# Virial pressure of a Coulomb solid and of jellium

For the ground state of electrons and clamped nuclei in a periodic cell of volume $\Omega$, the pressure $P$, the kinetic energy $T$ and the Coulomb energy $V$ per cell obey $3P\Omega=2T+V$ under the following premises.

### 1. Premises and conventions

Hartree atomic units are used: $\hbar$, the electron mass, the elementary charge and $4\pi\varepsilon_0$ equal 1. Lengths are in bohr, energies are in hartree, and the unit of pressure is 2.94 × 10⁴ GPa.

- The cell holds $N$ nonrelativistic electrons at zero temperature. The wave function is periodic in each electron coordinate.
- The nuclei are classical point charges at rest, so $T$ is the kinetic energy of the electrons.
- The cell is electrically neutral.
- The ground state and its energy $E$ are followed along a branch that is differentiable in $\Omega$.

The pressure is defined as $P=-dE/d\Omega$ at fixed $N$, fixed cell shape and fixed fractional coordinates $\mathbf s_I$ of the nuclei. If the nuclei instead follow their positions of zero force, the derivative gains the term $\sum_I(\partial E/\partial\mathbf s_I)\cdot d\mathbf s_I/d\Omega$. Each $\partial E/\partial\mathbf s_I$ is then zero, so the same $P$ applies to a solid with relaxed internal coordinates.

### 2. What $V$ means in an infinite solid

The sum of $1/r$ over the periodic images of a charge diverges, because the number of images in a shell grows as $r^2$. The interaction is therefore defined through the periodic potential

$$\varphi(\mathbf r)=\frac{4\pi}{\Omega}\sum_{\mathbf G\neq0}\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2},\qquad \xi=\lim_{r\to0}\left[\varphi(\mathbf r)-\frac1r\right],\tag{1}$$

where $\mathbf G$ runs over the reciprocal lattice of the cell. By Poisson's equation, $\varphi$ is the potential of a unit charge, its images and a uniform compensating charge density $-1/\Omega$. Its cell average is zero. The constant $\xi$ is the potential at the charge with its own $1/r$ removed. For charges $q_i$, equal to $-1$ for an electron and $Z$ for a nucleus, the Coulomb energy per cell is

$$\hat V=\frac12\sum_{i\neq j}q_iq_j\,\varphi(\mathbf r_i-\mathbf r_j)+\frac{\xi}{2}\sum_i q_i^2.\tag{2}$$

When the point charges sum to zero, their compensating densities cancel. When the sum runs over electrons alone, the compensating densities add up to a uniform positive background, and (2) describes jellium.

Now multiply every length by $\lambda$. The volume becomes $\lambda^3\Omega$ and each $\mathbf G$ becomes $\mathbf G/\lambda$, while $\mathbf G\cdot\mathbf r$ is unchanged. The prefactor in (1) gives $\lambda^{-3}$ and the denominator gives $\lambda^2$. Thus $\varphi$, $\xi$ and $\hat V$ are all multiplied by $1/\lambda$, like the bare interaction. The nucleus–nucleus terms are a constant for the electrons, but they too vary as $1/\lambda$. They contribute to the pressure and must be kept in $V$.

### 3. Moving the volume into the operator

The volume enters the Schrödinger equation through the boundary conditions as well as through $\hat V$. States of cells of different size belong to different spaces, so the Hamiltonian cannot yet be differentiated with respect to $\Omega$. Choose a reference cell, and map each of its states $\Psi$ to a state of the dilated cell by

$$\Psi_\lambda(\mathbf r_1,\dots,\mathbf r_N)=\lambda^{-3N/2}\,\Psi(\mathbf r_1/\lambda,\dots,\mathbf r_N/\lambda).\tag{3}$$

The new function is antisymmetric and has the periods of the dilated cell. The prefactor cancels the Jacobian $\lambda^{3N}$ in every scalar product, and the map has an inverse, so it is unitary.

Each gradient acting on (3) brings a factor $1/\lambda$. The kinetic energy $\hat T=-\tfrac12\sum_i\nabla_i^2$, summed over the electrons, therefore scales as $\lambda^{-2}$. The Coulomb energy scales as $\lambda^{-1}$ by section 2. The dilated system thus has the same spectrum as

$$\hat H(\lambda)=\frac{\hat T}{\lambda^2}+\frac{\hat V}{\lambda},\tag{4}$$

which acts on the fixed space of the reference cell.

### 4. Why the change of the state drops out

The ground state $\Psi(\lambda)$ of (4) depends on $\lambda$, because the two terms change their relative weight. Compressing a solid therefore does more than rescale its wave function. Differentiate $E(\lambda)=\langle\Psi|\hat H|\Psi\rangle$ for a normalised state, and use $\hat H\Psi=E\Psi$ in the two terms that contain $d\Psi/d\lambda$:

$$\frac{dE}{d\lambda}=\Big\langle\Psi\Big|\frac{d\hat H}{d\lambda}\Big|\Psi\Big\rangle+E\,\frac{d}{d\lambda}\langle\Psi|\Psi\rangle.$$

The last term vanishes because the norm is constant; this is the Hellmann–Feynman theorem. At $\lambda=1$ the derivative of (4) is $-2\hat T-\hat V$, so

$$\left.\frac{dE}{d\lambda}\right|_{\lambda=1}=-(2T+V).\tag{5}$$

The volume $\lambda^3\Omega$ has the derivative $3\Omega$ at $\lambda=1$, so the left side equals $3\Omega\,dE/d\Omega=-3P\Omega$. Any cell can serve as the reference cell. Hence, at every volume at which the premises hold,

$$\boxed{3P\Omega=2T+V.}\tag{6}$$

### 5. Why an atom and a solid differ

For a bound state of an isolated atom with its nucleus at the origin, the dilation maps the problem onto itself. Then $E(\lambda)$ is constant, and (5) gives $2T+V=0$. In a solid the function (3) has the wrong periods to be a trial state for the original cell. The variational principle then places no condition on the derivative (5), and its value measures the pressure.

Solving (6) together with $E=T+V$ separates the two energies:

$$T=3P\Omega-E,\qquad V=2E-3P\Omega.\tag{7}$$

A curve $E(\Omega)$ thus determines both $T$ and $V$, provided $E$ is the eigenvalue of $\hat T+\hat V$ with no constant subtracted. At zero pressure $E=-T=V/2$, as for the atom.

### 6. Trial states obey the theorem too

Let normalised trial states on the reference cell depend smoothly on parameters $p$, and let the dilated cell use their images under (3). The trial energy is

$$E(\lambda,p)=\frac{T(p)}{\lambda^2}+\frac{V(p)}{\lambda}.$$

Along a differentiable branch $p(\lambda)$ of stationary points, the term $(\partial E/\partial p)\,dp/d\lambda$ vanishes, and the remaining derivative is again (5). Equation (6) therefore holds for the optimised trial state, with $P$ taken from the trial energy. It also holds for a single trial state with no parameters that is carried from volume to volume by (3).

### 7. The Kohn–Sham kinetic energy needs a supplement

Let $T_s$ be the least kinetic energy of any fermion ensemble that has the ground-state density. Let $V_{\rm es}$ be the classical electrostatic energy of that density and the nuclei. The exchange-correlation energy is defined by $E=T_s+V_{\rm es}+E_{xc}$.

The interacting ground state is one of the competitors in the definition of $T_s$, so $T_c=T-T_s\ge0$. Subtracting $T$ from $E$ gives $V=V_{\rm es}+E_{xc}-T_c$, and (6) becomes

$$3P\Omega=2T_s+V_{\rm es}+E_{xc}+T_c.\tag{8}$$

The part $T_c$ of $E_{xc}$ is kinetic and must be counted twice. Treating all of $E_{xc}$ as potential energy lowers the computed pressure by $T_c/3\Omega$.

### 8. Jellium: three forms of one pressure

In jellium the nuclei are replaced by a uniform positive background of density $n=N/\Omega$. The background is compressed together with the electrons, so the cell stays neutral and (2) applies. Take equal numbers of electrons of each spin. The Hamiltonian commutes with translations, so the ground state can be chosen with a definite total momentum and hence a uniform density.

Define $e=E/N$, $t=T/N$, $u=V/N$, and the radius $r_s$ by $4\pi r_s^3/3=1/n$. At fixed $N$,

$$d\Omega=-\frac{N}{n^2}\,dn=4\pi Nr_s^2\,dr_s.$$

Inserting each form in $P=-N\,de/d\Omega$, and dividing (6) by $3\Omega$, gives

$$\boxed{P=n^2\frac{de}{dn}=-\frac{1}{4\pi r_s^2}\frac{de}{dr_s}=\frac n3\,(2t+u).}\tag{9}$$

With a prime for $d/dr_s$, the last equality reads $2t+u=-r_se'$. Combining it with $t+u=e$ yields

$$t=-(r_se)',\qquad u=\frac{(r_s^2e)'}{r_s}.\tag{10}$$

Passing to the infinite system exchanges a limit with a derivative, which needs a reason. Take the reference cell at $r_s=1$, so that $\lambda=r_s$ in (4). Then $r_s^2e$ is the minimum over states of $\langle\hat T+r_s\hat V\rangle/N$. A minimum of linear functions of $r_s$ is concave. The derivatives of a convergent sequence of concave functions converge to the derivative of the limit wherever that derivative exists. On the premise that $e$ has a limit as $N\to\infty$, equations (9) and (10) therefore hold for infinite jellium wherever $e$ is differentiable.

### 9. The exchange-only energy: its coefficients and its zero of pressure

Take as trial state the determinant of plane waves that fills the Fermi sphere for both spins. Counting states gives $n=k_F^3/3\pi^2$, or $k_F=\kappa/r_s$ with $\kappa=(9\pi/4)^{1/3}$. The average of $k^2/2$ over the sphere is $t_s=3k_F^2/10$.

The uniform density has no component with $\mathbf G\ne0$, so its classical electrostatic energy vanishes. As the cell grows, the term $\xi/2$ per electron falls as $\Omega^{-1/3}$ and $\varphi$ tends to $1/r$. What remains of $u$ is exchange. The density matrix for one spin is

$$\gamma(r)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}=\frac n2\,\frac{3j_1(x)}{x},\qquad x=k_Fr,$$

where $j_0=\sin x/x$ and $j_1=-dj_0/dx$ are spherical Bessel functions. In the exchange energy the factor $\tfrac12$ for pairs cancels against the two spin directions, which leaves, per electron,

$$e_x=-\frac1n\int\frac{\gamma(r)^2}{r}\,d^3r=-\frac{9\pi n}{k_F^2}\int_0^\infty\frac{j_1(x)^2}{x}\,dx.$$

The relation $dj_1/dx=j_0-2j_1/x$ gives $d(j_0^2+j_1^2)/dx=-4j_1^2/x$. The sum $j_0^2+j_1^2$ falls from 1 at the origin to 0 at infinity, so the integral is $\tfrac14$ and $e_x=-3k_F/4\pi$. The exchange-only energy is

$$t_s+e_x=\frac{\alpha}{r_s^2}-\frac{B}{r_s},\qquad \alpha=\frac{3\kappa^2}{10},\quad B=\frac{3\kappa}{4\pi},\tag{11}$$

with $\alpha$ = 1.105 and $B$ = 0.458.

The map (3) takes the determinant at one density into the determinant at another, so section 6 applies with $t=\alpha/r_s^2$ and $u=-B/r_s$. The derivative form and the virial form of (9) both give

$$P=\frac{2\alpha-Br_s}{4\pi r_s^5}.$$

The pressure vanishes at $r_s=2\alpha/B=4\pi\kappa/5$, which is 4.82. It is positive at smaller $r_s$ and negative at larger $r_s$, so this point is the minimum of (11). The energy there is $-B^2/(4\alpha)=-15/(32\pi^2)$, or −0.0475 hartree.

### 10. Correlation: which way the zero moves

Define the correlation energy by $e=\alpha/r_s^2-B/r_s+e_c$. The determinant is a trial state, so $e_c\le0$. By (10), the kinetic energy is $t=t_s+t_c$ with $t_c=-(r_se_c)'$, and section 7 gives $t_c\ge0$. Correlation adds the pressure

$$P_c=-\frac{e_c'}{4\pi r_s^2}=\frac n3\,(e_c+t_c).\tag{12}$$

The two terms in the bracket have opposite signs, so these inequalities do not fix the sign of $P_c$. That requires the slope of $e_c$. Take the model

$$e_c=-a\ln\left(1+\frac{b}{r_s}+\frac{b}{r_s^2}\right),\qquad e_c'=\frac{ab\,(r_s+2)}{r_s\,(r_s^2+br_s+b)},$$

with the assumed parameters $a$ = 0.0155 hartree and $b$ = 20. Its slope is positive, so $P_c<0$. Multiplying the condition $e'=0$ by $r_s^3$ gives

$$2\alpha=Br_s+\frac{ab\,(r_s+2)}{1+b/r_s+b/r_s^2}.\tag{13}$$

The last term is positive, with a rising numerator and a falling denominator. The right side therefore increases from zero without bound, and (13) has a single root, which lies below $2\alpha/B$. For this model the zero of pressure moves from $r_s$ = 4.82 to $r_s$ = 4.21.

At the root, $e_c$ = −0.0299 hartree and $t_c$ = 0.0141 hartree. Leaving out $t_c$, as in the miscount of section 7, would assign to this state of zero pressure the value $-nt_c/3$ = −0.44 GPa.

### 11. The Madelung term: gathering the background into nuclei

Replace the background by one point charge $Z$ for every $Z$ electrons, and keep the plane-wave determinant as the trial state. The kinetic and exchange energies are unchanged, but the classical electrostatic energy is no longer zero. The Wigner–Seitz model takes it to be a sum over separate neutral spheres, each with the volume of one atom. The radius of a sphere is $R=Z^{1/3}r_s$, and $n=3Z/4\pi R^3$.

The attraction between the electrons of a sphere and its central charge is

$$-\int_0^R\frac Zr\,4\pi r^2n\,dr=-\frac{3Z^2}{2R}.$$

The repulsion within the electron cloud follows by adding shells to the charge $Zr^3/R^3$ already in place:

$$\int_0^R\frac{Zr^3/R^3}{r}\,4\pi r^2n\,dr=\frac{3Z^2}{5R}.$$

The sum is $-9Z^2/10R$ per sphere. Dividing by the $Z$ electrons and inserting $R$ gives

$$e_M=-\frac{9}{10}\,\frac{Z^{2/3}}{r_s}.\tag{14}$$

Nothing is counted twice, because (11) contains no classical electrostatic energy. The term (14) scales as $1/\lambda$, belongs wholly to $u$, and adds the pressure $ne_M/3$.

### 12. An ion with a core adds a term

Let $Z$ now be the charge of a model ion whose potential for an electron is $-Z/r$ outside a radius $r_c$ and zero inside. This adds $Z/r$ within each core. The added potential scales as $1/\lambda$ if $r_c$ is dilated along with all other lengths. Equation (4) then describes a system of volume $\lambda^3\Omega$ and core radius $\lambda r_c$, and (5) becomes

$$3\Omega\,\frac{\partial E}{\partial\Omega}+r_c\frac{\partial E}{\partial r_c}=-(2T+V).$$

The pressure is the derivative at fixed $r_c$, since compression is taken to leave the ion unchanged. Therefore

$$3P\Omega=2T+V+r_c\frac{\partial E}{\partial r_c},\tag{15}$$

where $V$ includes the core potential.

For a uniform density and $r_c<R$, the core adds $\int_0^{r_c}(Z/r)\,4\pi r^2n\,dr=2\pi nZr_c^2$ per sphere, or $3r_c^2/2r_s^3$ per electron. The Wigner–Seitz energy of the determinant is thus

$$e=\frac{\alpha}{r_s^2}-\frac{\beta}{r_s}+\frac{C}{r_s^3},\qquad \beta=B+\frac{9}{10}Z^{2/3},\quad C=\frac32r_c^2.\tag{16}$$

Its parts are $t=\alpha/r_s^2$ and $u=-\beta/r_s+C/r_s^3$, and the extra term of (15) per electron is $w=r_c\,\partial e/\partial r_c=2C/r_s^3$. Then

$$P=\frac n3\,(2t+u+w)=\frac{2\alpha r_s-\beta r_s^2+3C}{4\pi r_s^6},\tag{17}$$

which agrees with $-e'/4\pi r_s^2$ computed from (16). The numerator has one positive root,

$$r_0=\frac{\alpha+\sqrt{\alpha^2+3\beta C}}{\beta}.\tag{18}$$

The pressure changes from positive to negative there, so $r_0$ is the minimum of (16). For a point charge, $C=0$ and $r_0=2\alpha/\beta$.

### 13. Numerical illustration: the Wigner–Seitz cell of Li

Apply (16)–(18) to lithium with two choices of the central charge. In the first, the bare nucleus with $Z$ = 3 sits in a uniform cloud of all three electrons, which is a Coulomb system. In the second, two electrons are counted with an ion of assumed charge $Z$ = 1 and assumed core radius $r_c$ = 1.3 bohr, and one electron is spread uniformly. Both use the determinant without correlation, and the results belong to these models.

The coefficient $\beta$ is 2.330 for the bare nucleus and 1.358 for the ion. Each model is evaluated at its own zero-pressure volume $\Omega_0$, where $r_s=r_0$, and at $\Omega_0/2$, where $r_s=2^{-1/3}r_0$. The core lies inside the sphere at both volumes.

| Quantity | Nucleus, $\Omega_0$ | Nucleus, $\Omega_0/2$ | Ion, $\Omega_0$ | Ion, $\Omega_0/2$ |
|---|---|---|---|---|
| $r_s$ (bohr) | 0.948 | 0.753 | 3.32 | 2.63 |
| $t$ (hartree) | 1.2286 | 1.9502 | 0.1005 | 0.1595 |
| $u$ (hartree) | -2.4571 | -3.0958 | -0.3401 | -0.3770 |
| $w$ (hartree) | 0 | 0 | 0.1391 | 0.2781 |
| $n(2t+u)/3$ (GPa) | 0 | 4420 | −8.93 | −7.44 |
| $P$ (GPa) | 0 | 4420 | 0 | 28.3 |

For the bare nucleus, $u=-2t$ at $\Omega_0$, and $n(2t+u)/3$ is the whole pressure at both volumes. The energy per atom at $\Omega_0$ is $3e$ = −3.69 hartree. This lies above $-Z^2/2$ = −4.50 hartree, the energy of one electron in the hydrogenic ground state of the same nucleus with the other two at rest far away. A trial state can therefore satisfy $2t+u=0$ without having the lowest energy available to its particles.

For the ion, $2t+u$ is negative at $\Omega_0$ and is balanced by $w$. At $\Omega_0/2$ the Coulomb expression $n(2t+u)/3$ gives −7.44 GPa, which has the wrong sign. Adding the core term of (15) gives the model's pressure, 28.3 GPa.

The radius $r_s$ is varied in the figure, which shows the pressure (17) and its two parts for the ion at fixed $Z$ = 1 and $r_c$ = 1.3 bohr. The Coulomb expression $n(2t+u)/3$ is negative over the whole range shown, while the core term $nw/3$ is positive and grows as $r_s^{-6}$ under compression. The two cancel at $r_0$ = 3.32 bohr, and at smaller $r_s$ the core term makes the pressure positive.

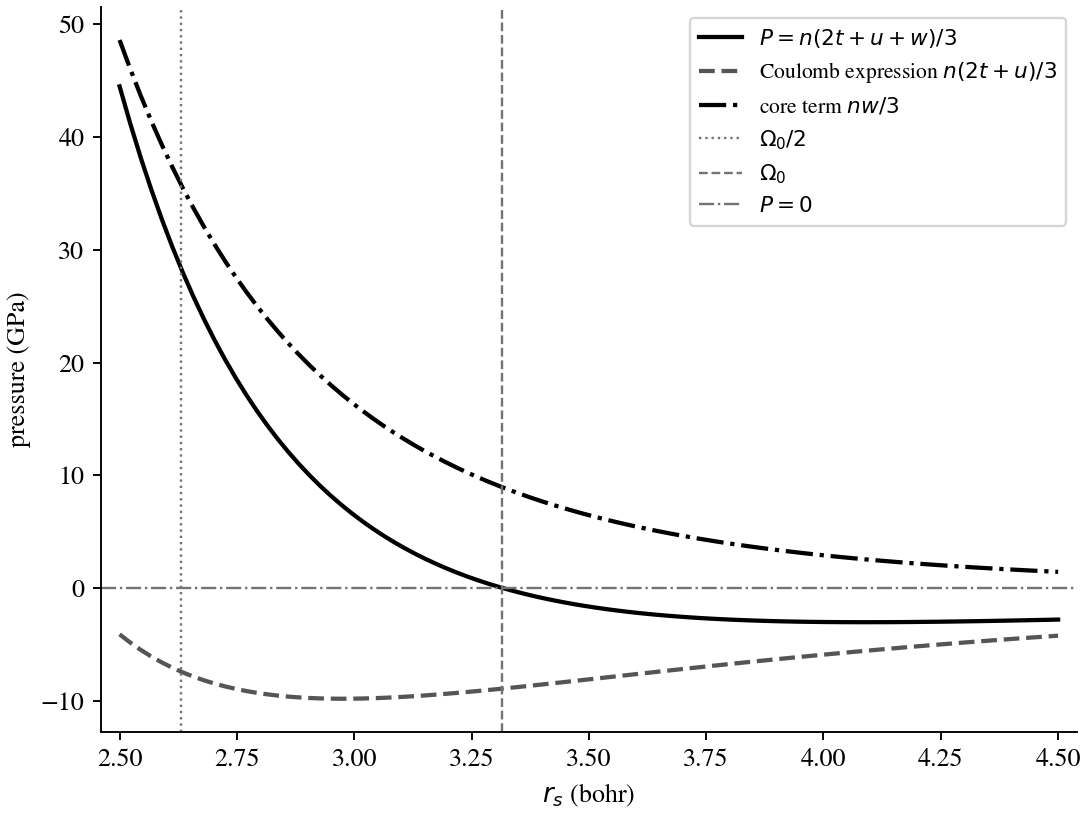

